# How high do the low-k stripes stand above the copper at steady state?

I am polishing a periodic array of long copper and low-k stripes with a mildly selective barrier slurry. The period is $L$, the copper fraction is $D$, and the barrier has already cleared from the low-k tops. Copper and low-k now recede together, so the relief has stopped changing. If the pad is an elastic half-space, what is the height difference between the centre of a low-k stripe and the centre of a copper stripe?

My conditions are a nominal pressure $P$ of 10 kPa, $L$ = 100 µm and $D=1/2$. For a model slurry and pad I assume a selectivity $S$ (copper to low-k) of 2, a pad modulus $E$ of 20 MPa and a Poisson ratio $\nu$ of 0.3. I would like two independent derivations, and a list of what each assumes.

---

## Answer

The relief, counted positive when the low-k stands higher, is

$$
H=\frac{4(1-\nu^2)L\,\Delta P}{\pi^2E}\sum_{n\ \mathrm{odd}}\frac{\sin(n\pi D)}{n^2},\qquad
\Delta P=\frac{P(S-1)}{D+(1-D)S},
$$

with $n=1,3,5,\dots$ For your model process it is 11.3 nm.

### The pressures, needed by both routes

Let each material obey Preston's law: removal rate = $k\,p\,V$, with local pressure $p$, common sliding speed $V$, and coefficients $k_m$ for copper and $k_d$ for low-k. Then $S=k_m/k_d$.

A profile that keeps its shape recedes at one rate everywhere. So $p$ is constant on each stripe, and $k_mp_m=k_dp_d$, or $p_d=Sp_m$. Force balance over a period gives $Dp_m+(1-D)p_d=P$. Hence

$$
p_m=\frac{P}{D+(1-D)S},\qquad p_d=Sp_m,\qquad \Delta P=p_d-p_m .
$$

Your numbers give $p_m$ = 6.67 kPa and $p_d$ = 13.3 kPa. Both pressures are positive for any finite $S>0$, which is consistent with contact everywhere.

Put $x=0$ at the centre of a copper stripe and let $z$ point into the pad, which fills $z>0$. Let $w(x)$ be the pad's surface displacement along $+z$. The wafer is rigid and touches the pad everywhere, so its profile is $w(x)$ up to a constant, and

$$H=w(L/2)-w(0).$$

The remaining task is to find $w$ for a known, piecewise constant pressure.

### Derivation 1: one harmonic at a time

**Response to a cosine.** Apply the pressure $p_k\cos kx$ without shear traction, in plane strain. Take the Airy function

$$\phi=\frac{p_k}{k^2}(1+kz)e^{-kz}\cos kx .$$

It is biharmonic and decays into the pad. Its stresses, with tension positive, are

$$
\begin{aligned}
\sigma_{zz}&=\partial_x^2\phi=-p_k(1+kz)e^{-kz}\cos kx,\\
\sigma_{xx}&=\partial_z^2\phi=-p_k(1-kz)e^{-kz}\cos kx,\\
\sigma_{xz}&=-\partial_x\partial_z\phi=-p_k\,kz\,e^{-kz}\sin kx .
\end{aligned}
$$

At $z=0$ these give the required pressure and zero shear. The normal strain is

$$\varepsilon_{zz}=\frac{(1-\nu^2)\sigma_{zz}-\nu(1+\nu)\sigma_{xx}}{E}.$$

The displacement vanishes at great depth, so $w=-\int_0^\infty\varepsilon_{zz}\,dz$. Since $\int_0^\infty(1+kz)e^{-kz}dz=2/k$ and $\int_0^\infty(1-kz)e^{-kz}dz=0$,

$$w=\frac{2(1-\nu^2)}{Ek}\,p_k\cos kx .$$

**Fourier series of the pressure.** The pressure is $p_d$, reduced by $\Delta P$ on $|x|<DL/2$:

$$
p(x)=P-\Delta P\sum_{n=1}^{\infty}\frac{2\sin(n\pi D)}{n\pi}\cos\frac{2\pi nx}{L}.
$$

The mean $P$ shifts the whole surface and adds no relief. With $k=2\pi n/L$ for each harmonic,

$$
w(x)=\text{const}-\frac{2(1-\nu^2)L\,\Delta P}{\pi^2E}\sum_{n=1}^{\infty}\frac{\sin(n\pi D)}{n^2}\cos\frac{2\pi nx}{L}.
$$

This series converges absolutely, so it can be evaluated point by point. Subtracting its value at $x=0$ from that at $x=L/2$ puts the factor $1-(-1)^n$ in each term. That factor is 2 for odd $n$ and 0 for even $n$, which gives the stated $H$.

### Derivation 2: line loads in real space

**One line load.** Press on the pad along the line $x=z=0$ with force $q$ per unit length. Flamant's solution, with $r^2=x^2+z^2$, is

$$
\sigma_{xx}=-\frac{2q\,x^2z}{\pi r^4},\qquad
\sigma_{zz}=-\frac{2q\,z^3}{\pi r^4},\qquad
\sigma_{xz}=-\frac{2q\,xz^2}{\pi r^4}.
$$

Away from the load the surface carries no shear, so $\partial_x(\partial_zu_x+\partial_xu_z)=0$ there. This means

$$
w''(x)=-\left.\partial_z\varepsilon_{xx}\right|_{z=0}=\frac{2(1-\nu^2)q}{\pi E\,x^2},
\qquad
w'(x)=-\frac{2(1-\nu^2)q}{\pi E\,x}.
$$

The integration constant vanishes for two reasons. The derivatives of the local rotation are combinations of strain derivatives and scale as $1/r^2$, so the slope is a $1/x$ term plus one constant rotation. Mirror symmetry sets that rotation to zero.

**A periodic row of loads.** Put equal loads at $x=s+mL$ for all integers $m$, and add them in pairs $\pm m$. Because $\sum_m 1/(x-mL)=(\pi/L)\cot(\pi x/L)$ in this symmetric sense, integrating the slope gives

$$
w(x)=\text{const}-\frac{2(1-\nu^2)q}{\pi E}\ln\left|\sin\frac{\pi(x-s)}{L}\right|.
$$

The row's contribution to the relief is therefore

$$
w(L/2)-w(0)=\frac{2(1-\nu^2)q}{\pi E}\ln\left|\tan\frac{\pi s}{L}\right|.
$$

**Adding up the pressure.** Replace $q$ by $p(s)\,ds$ and integrate over one period. A uniform pressure gives zero, since $s\to L/2-s$ reverses the sign of the logarithm. What remains is the deficit $-\Delta P$ on the copper. With $u=\pi s/L$,

$$
H=-\frac{4(1-\nu^2)L\,\Delta P}{\pi^2E}\int_0^{\pi D/2}\ln(\tan u)\,du .
$$

This is already a complete answer. To recover the sum, use $(1+e^{2iu})/(1-e^{2iu})=i\cot u$. The real part of its logarithm gives, for $0<u<\pi/2$,

$$-\ln(\tan u)=2\sum_{n\ \mathrm{odd}}\frac{\cos(2nu)}{n}.$$

A Fourier series of a square-integrable function may be integrated term by term. Doing so from 0 to $\pi D/2$ gives $\sum_{n\ \mathrm{odd}}\sin(n\pi D)/n^2$, and the two routes agree.

### Your numbers, and the effect of density

At $D=1/2$ the sum becomes $1-1/9+1/25-\dots$, which is Catalan's constant, 0.91597. With $\Delta P$ = 6.67 kPa, the relief is 11.3 nm.

At the same $P$, $L$, $S$ and pad constants, the model gives:

| Copper fraction $D$ | $\Delta P$ (kPa) | $H$ (nm) |
|---|---:|---:|
| 1/4 | 5.71 | 7.93 |
| 1/2 | 6.67 | 11.3 |
| 3/4 | 8 | 11.1 |

The sum is the same for $D$ and $1-D$, so the first and last rows differ through $\Delta P$ alone. For $S>1$, $\Delta P$ rises with $D$, while the sum peaks at $D=1/2$ and vanishes at $D=1$. The largest relief at fixed $P$ therefore lies between $D=1/2$ and $D=1$.

The selectivity enters through $\Delta P$ alone. At $S=1$ the relief vanishes, and for $S<1$ the copper stands higher. As $S\to\infty$, $\Delta P\to P/(1-D)$: the low-k carries the whole load.

Selectivities of 4, 2, 1 and 1/2 are compared here through the relief $H$ as a function of copper fraction $D$, with $P$ = 10 kPa, $L$ = 100 µm, $E$ = 20 MPa and $\nu$ = 0.3 held fixed. Raising $S$ from 2 to 4 increases the relief and moves its maximum further above $D=1/2$. For $S=1/2$ the relief is negative, and its largest magnitude lies below $D=1/2$.

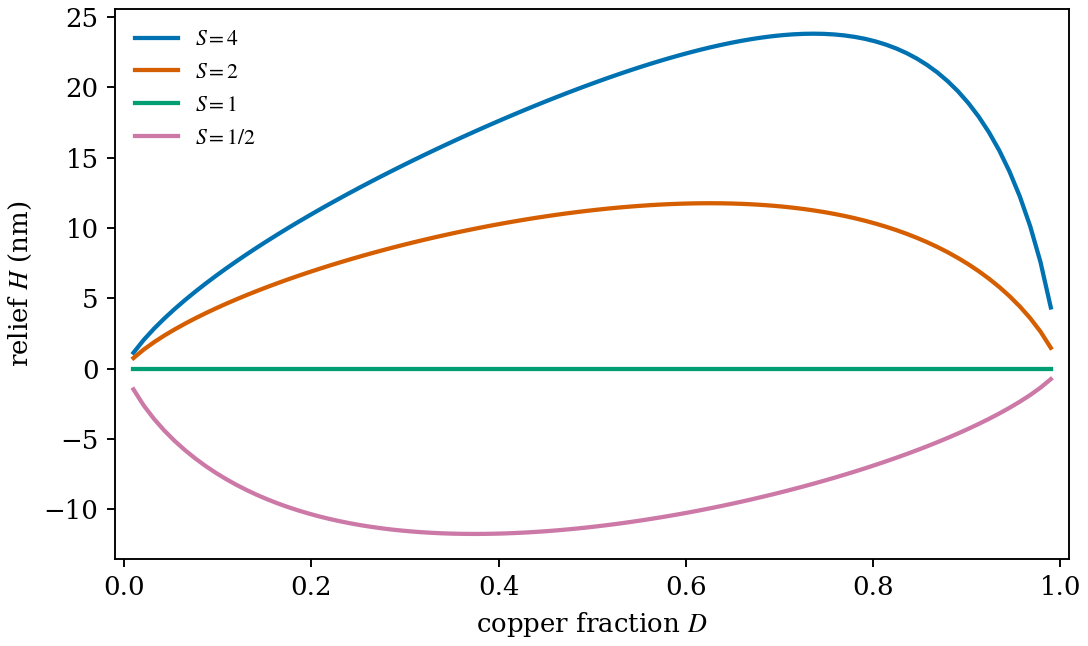

### What each route assumes

**Both routes** assume:

- Preston's law with constant coefficients, one sliding speed, and a profile that has become steady;
- infinitely long stripes in an infinite periodic array, with barrier sidewalls of zero width;
- a rigid wafer in contact with the pad everywhere;
- a homogeneous, isotropic, linearly elastic half-space pad in plane strain, with no shear traction on its surface;
- small deformation, with the pressure applied on the undeformed plane $z=0$.

The last premise fails locally at the stripe edges. Summing the slopes from derivation 2 over the copper, with $a=DL/2$, gives

$$
w'(x)=\frac{2(1-\nu^2)\Delta P}{\pi E}\ln\left|\frac{\sin[\pi(x+a)/L]}{\sin[\pi(x-a)/L]}\right|,
$$

which diverges logarithmically at $x=\pm a$. The height $w$ stays finite and continuous there, and $H$ is the linear model's centre-to-centre value.

**Derivation 1** also assumes that the pressure can be superposed as harmonics, each with a field that decays into the pad. It needs periodicity from the start.

**Derivation 2** also assumes Flamant's field for each line load, and a symmetric sum over the periodic images, which excludes a net tilt of the pad. It needs no Fourier series until its integral is rewritten as the sum.